## Stress lowering of the double-kink barrier

In the model considered here, a dislocation segment that relaxes a strained layer advances from one Peierls valley to the next by forming a pair of opposite kinks. The stress lowering of the barrier to separating this pair follows from two competing energies: the elastic attraction of the kinks and the work done by the excess shear stress.

### Premises and conventions

1. The segment lies in the slip plane, taken as the $XY$ plane, with its valleys along $X$. The Burgers vector has magnitude $b$, lies in the same plane and makes the angle $\beta$ with the line. The dislocation is undissociated.
2. The kinks are abrupt, of height $a$, equal to the distance between adjacent valleys. They sit at $X=0$ and $X=x$. The line runs at $Y=a$ between them and at $Y=0$ outside.
3. The crystal is an infinite, isotropic, linear elastic medium with shear modulus $\mu$ and Poisson ratio $\nu$, where $0\le\nu<1/2$.
4. The excess shear stress $\tau>0$ is the stress resolved on the slip plane along the Burgers vector, less the stress that opposes the advance of the segment. It is uniform over the kink pair and independent of $x$.
5. Energies are measured from the straight line in its original valley. An isolated kink has energy $E_k$, independent of $\tau$. The periodic lattice resistance to kink motion along the line is left out of the energy.
6. The separation at the saddle is large compared with $a$ and with the core radius. At smaller separations, where the elastic expression no longer applies, the energy is taken to stay below the saddle energy.

### Elastic energy of a planar line

Blin's formula gives the interaction energy of two dislocation loops in an isotropic medium. For equal Burgers vectors it reads

$$
W_{12}=\frac{\mu}{4\pi}\oint\!\!\oint\left[\frac{(\mathbf b\cdot d\mathbf l)(\mathbf b\cdot d\mathbf l')}{R}+\frac{(\mathbf b\times d\mathbf l)\cdot(\nabla\nabla R)\cdot(\mathbf b\times d\mathbf l')}{1-\nu}\right],
$$

where $R$ is the distance between the elements. Here all elements and $\mathbf b$ lie in one plane, so $\mathbf b\times d\mathbf l$ points along the normal $Z$. The required component of $\nabla\nabla R$ is

$$
\left.\frac{\partial^2}{\partial Z^2}\sqrt{X^2+Y^2+Z^2}\right|_{Z=0}=\frac1{\sqrt{X^2+Y^2}}=\frac1R .
$$

The self-energy of one line is half the double integral taken over that line. Each unordered pair of elements therefore contributes

$$
K\,\frac{w(d\mathbf l,d\mathbf l')}{R},\qquad K=\frac{\mu b^2}{4\pi},
$$

with, for the unit vector $\hat{\mathbf b}=\mathbf b/b$,

$$
w=(\hat{\mathbf b}\cdot d\mathbf l)(\hat{\mathbf b}\cdot d\mathbf l')+\frac{(\hat{\mathbf b}\times d\mathbf l)_Z(\hat{\mathbf b}\times d\mathbf l')_Z}{1-\nu}.
$$

Since $\hat{\mathbf b}=(\cos\beta,\sin\beta,0)$, two elements along $X$ have the weight $A\,dX\,dX'$, and two elements along $Y$ have the weight $D\,dY\,dY'$, where

$$
A=\cos^2\beta+\frac{\sin^2\beta}{1-\nu},\qquad
D=\sin^2\beta+\frac{\cos^2\beta}{1-\nu}.
$$

A core cutoff removes the divergence from neighbouring elements. For $x$ larger than the cutoff it affects terms that are independent of $x$, and these belong to $2E_k$. The line is closed by a remote path, with its ends placed symmetrically about the pair. As this path recedes to infinity, its interaction with the pair tends to zero.

### Which pairs of elements depend on the separation

The energy of the straight line is subtracted from that of the kinked line. Pairs of elements within a single kink contribute a term independent of $x$, which belongs to $2E_k$. The remaining pairs fall into four groups.

**Unchanged pairs.** Two elements inside the displaced segment keep their mutual distance, and so do two elements outside it. Their contributions cancel in the subtraction.

**Mixed pairs.** Reflection $X\to x-X$ leaves the shape of the line unchanged and exchanges the kinks. The line elements along $Y$ are opposite at the two kinks. Each pair made of one $X$ element and one $Y$ element thus has a mirror partner with the same $R$ and opposite weight, and the sum vanishes.

**Kink with kink.** The elements along $Y$ at the two kinks have opposite directions, which gives $-KD\,k(x)$ with

$$
k(x)=\int_0^a\!\!\int_0^a\frac{dY\,dY'}{\sqrt{x^2+(Y-Y')^2}}
=2\left[a\,\operatorname{arsinh}\frac ax-\sqrt{x^2+a^2}+x\right].
$$

The closed form follows by collecting equal differences $t=|Y-Y'|$, which turns the double integral into $2\int_0^a(a-t)\,dt/\sqrt{x^2+t^2}$.

**Displaced segment with the rest of the line.** Take an element inside the segment at distance $v$ from the left kink and an element outside, to the left of that kink. Their distance along $X$ is $s>v$. Displacement changes the inverse distance from $1/s$ to $1/\sqrt{s^2+a^2}$. Integration over the outer elements gives

$$
g(v)=\int_v^\infty\left[\frac1{\sqrt{s^2+a^2}}-\frac1s\right]ds
=\ln\frac{2v}{v+\sqrt{v^2+a^2}} .
$$

Its derivative is $g'(v)=1/v-1/\sqrt{v^2+a^2}$. Integration by parts over the displaced segment then yields

$$
\int_0^x g(v)\,dv=x\,g(x)-\int_0^x\left[1-\frac{v}{\sqrt{v^2+a^2}}\right]dv=-a+p(x),
$$

$$
p(x)=x\ln\frac{2x}{x+\sqrt{x^2+a^2}}+\sqrt{x^2+a^2}-x .
$$

The right-hand side of the line contributes the same amount. The constant $-a$ belongs to the energy of the isolated kinks, which leaves $+2KA\,p(x)$.

The interaction energy, which vanishes at infinite separation, is therefore

$$
U(x)=-K\left[D\,k(x)-2A\,p(x)\right].
$$

### The attraction at large separation

For $x\gg a$ the square root expands as $\sqrt{x^2+a^2}=x+a^2/(2x)+O(a^4/x^3)$. In $k(x)$ the inverse hyperbolic sine contributes $a^2/x$ inside the bracket and the square root contributes $-a^2/(2x)$. In $p(x)$ the logarithmic term contributes $-a^2/(4x)$ and the square root contributes $+a^2/(2x)$. Hence

$$
k(x)=\frac{a^2}{x}+O\!\left(\frac{a^4}{x^3}\right),\qquad
p(x)=\frac{a^2}{4x}+O\!\left(\frac{a^4}{x^3}\right).
$$

Insertion into $U(x)$ gives, to leading order,

$$
U(x)=-\frac Cx,\qquad C=\frac{Ka^2}{2}(2D-A).
$$

With the expressions for $K$, $A$ and $D$ this becomes

$$
C=\frac{\mu b^2a^2}{8\pi}\;\frac{(1+\nu)\cos^2\beta+(1-2\nu)\sin^2\beta}{1-\nu}.
$$

Both terms in the numerator are non-negative for $0\le\nu<1/2$, and they cannot vanish together. Thus $C>0$, and the two kinks attract.

### Stress work and saddle

By the Peach–Koehler law, the excess stress exerts a glide force $\tau b$ per unit length on the line. The pair has advanced a segment of length $x$ by the distance $a$, so the stress has done the work $\tau b a x$. The energy of the pair is

$$
E(x)=2E_k-\frac Cx-\tau b a x .
$$

Its derivative is

$$
\frac{dE}{dx}=\frac{C}{x^2}-\tau b a .
$$

The energy rises with $x$ while the attraction exceeds the driving force $\tau b a$, and falls once the driving force is larger. The two balance at

$$
x^*=\sqrt{\frac{C}{\tau b a}} .
$$

To obtain the height of this maximum, complete the square:

$$
\frac Cx+\tau b a x=\left(\sqrt{\frac Cx}-\sqrt{\tau b a x}\right)^2+2\sqrt{C\tau b a}.
$$

The square vanishes at $x=x^*$ and is positive at every other separation. The largest energy on the path, and hence the barrier, is

$$
\boxed{\;\Delta E(\tau)=2E_k-2\sqrt{C\tau b a}\;}
$$

A positive barrier requires $C\tau b a<E_k^2$. At the saddle the attraction and the stress work each supply half of the lowering. A fourfold excess stress doubles the lowering and halves $x^*$.

The stress derivative gives the activation volume:

$$
-\frac{d\Delta E}{d\tau}=\sqrt{\frac{Cba}{\tau}}=b\,a\,x^* .
$$

This is the Burgers vector times the area swept at the saddle. It decreases as $\tau^{-1/2}$, because a higher stress brings the saddle to a smaller separation.

### Illustration: a Ge-rich layer on Ge

Consider a model Ge-rich layer on Ge under an excess resolved shear stress of 50 MPa. The layer is assigned the elastic constants of bulk Ge: $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa (compiled values, Råsander 2015). The isotropic medium is defined by their Voigt averages,

$$
\mu=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad
B=\frac{C_{11}+2C_{12}}3,\qquad
\nu=\frac{3B-2\mu}{2(3B+\mu)},
$$

where $B$ is the bulk modulus. They give $\mu=$ 56.4 GPa and $\nu=$ 0.199.

The Burgers vector is assumed to be 0.4 nm long, and the energy of an isolated kink is assumed to be 0.5 eV. The line is a mixed dislocation with $\beta=\pi/3$ along a $\langle110\rangle$ direction in a $\{111\}$ plane. The lattice translations in this plane form a triangular net of spacing $b$, so adjacent valleys are $a=\sqrt3\,b/2=$ 0.346 nm apart.

The formulas above then give:

| Quantity | Value |
|---|---|
| Attraction constant $C$ | 0.252 eV nm |
| Driving force $\tau b a$ | 0.0432 eV/nm |
| Saddle separation $x^*$ | 2.41 nm |
| Barrier without stress $2E_k$ | 1 eV |
| Lowering $2\sqrt{C\tau b a}$ | 0.209 eV |
| Barrier $\Delta E$ | 0.791 eV |

The saddle separation is 6.97 times the kink height. Maximising the energy with the unexpanded interaction $U(x)$ in place of $-C/x$ changes the lowering by less than 1 percent, so the leading term suffices for this model at this stress. The excess stress reduces the model's double-kink barrier from 1 eV to 0.791 eV.

How do the height and position of the saddle change with the excess stress? The figure shows $E(x)$ with the leading term $-C/x$ for $\tau=$ 25, 50 and 100 MPa, with $C$, $a$, $b$ and $E_k$ held at the values of this illustration. As the stress rises, the maximum sinks further below $2E_k$ and moves from 3.42 nm through 2.41 nm to 1.71 nm.

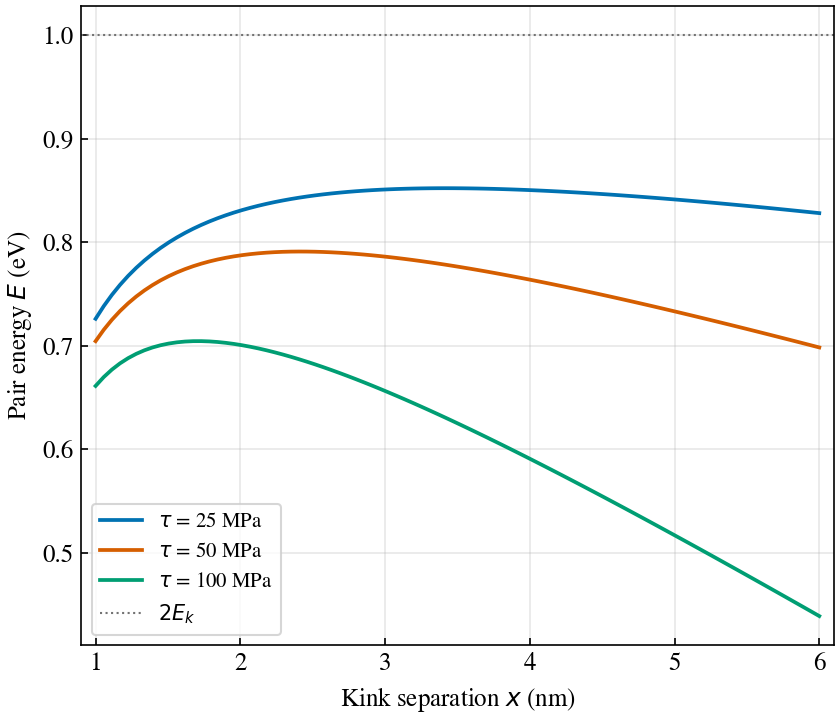

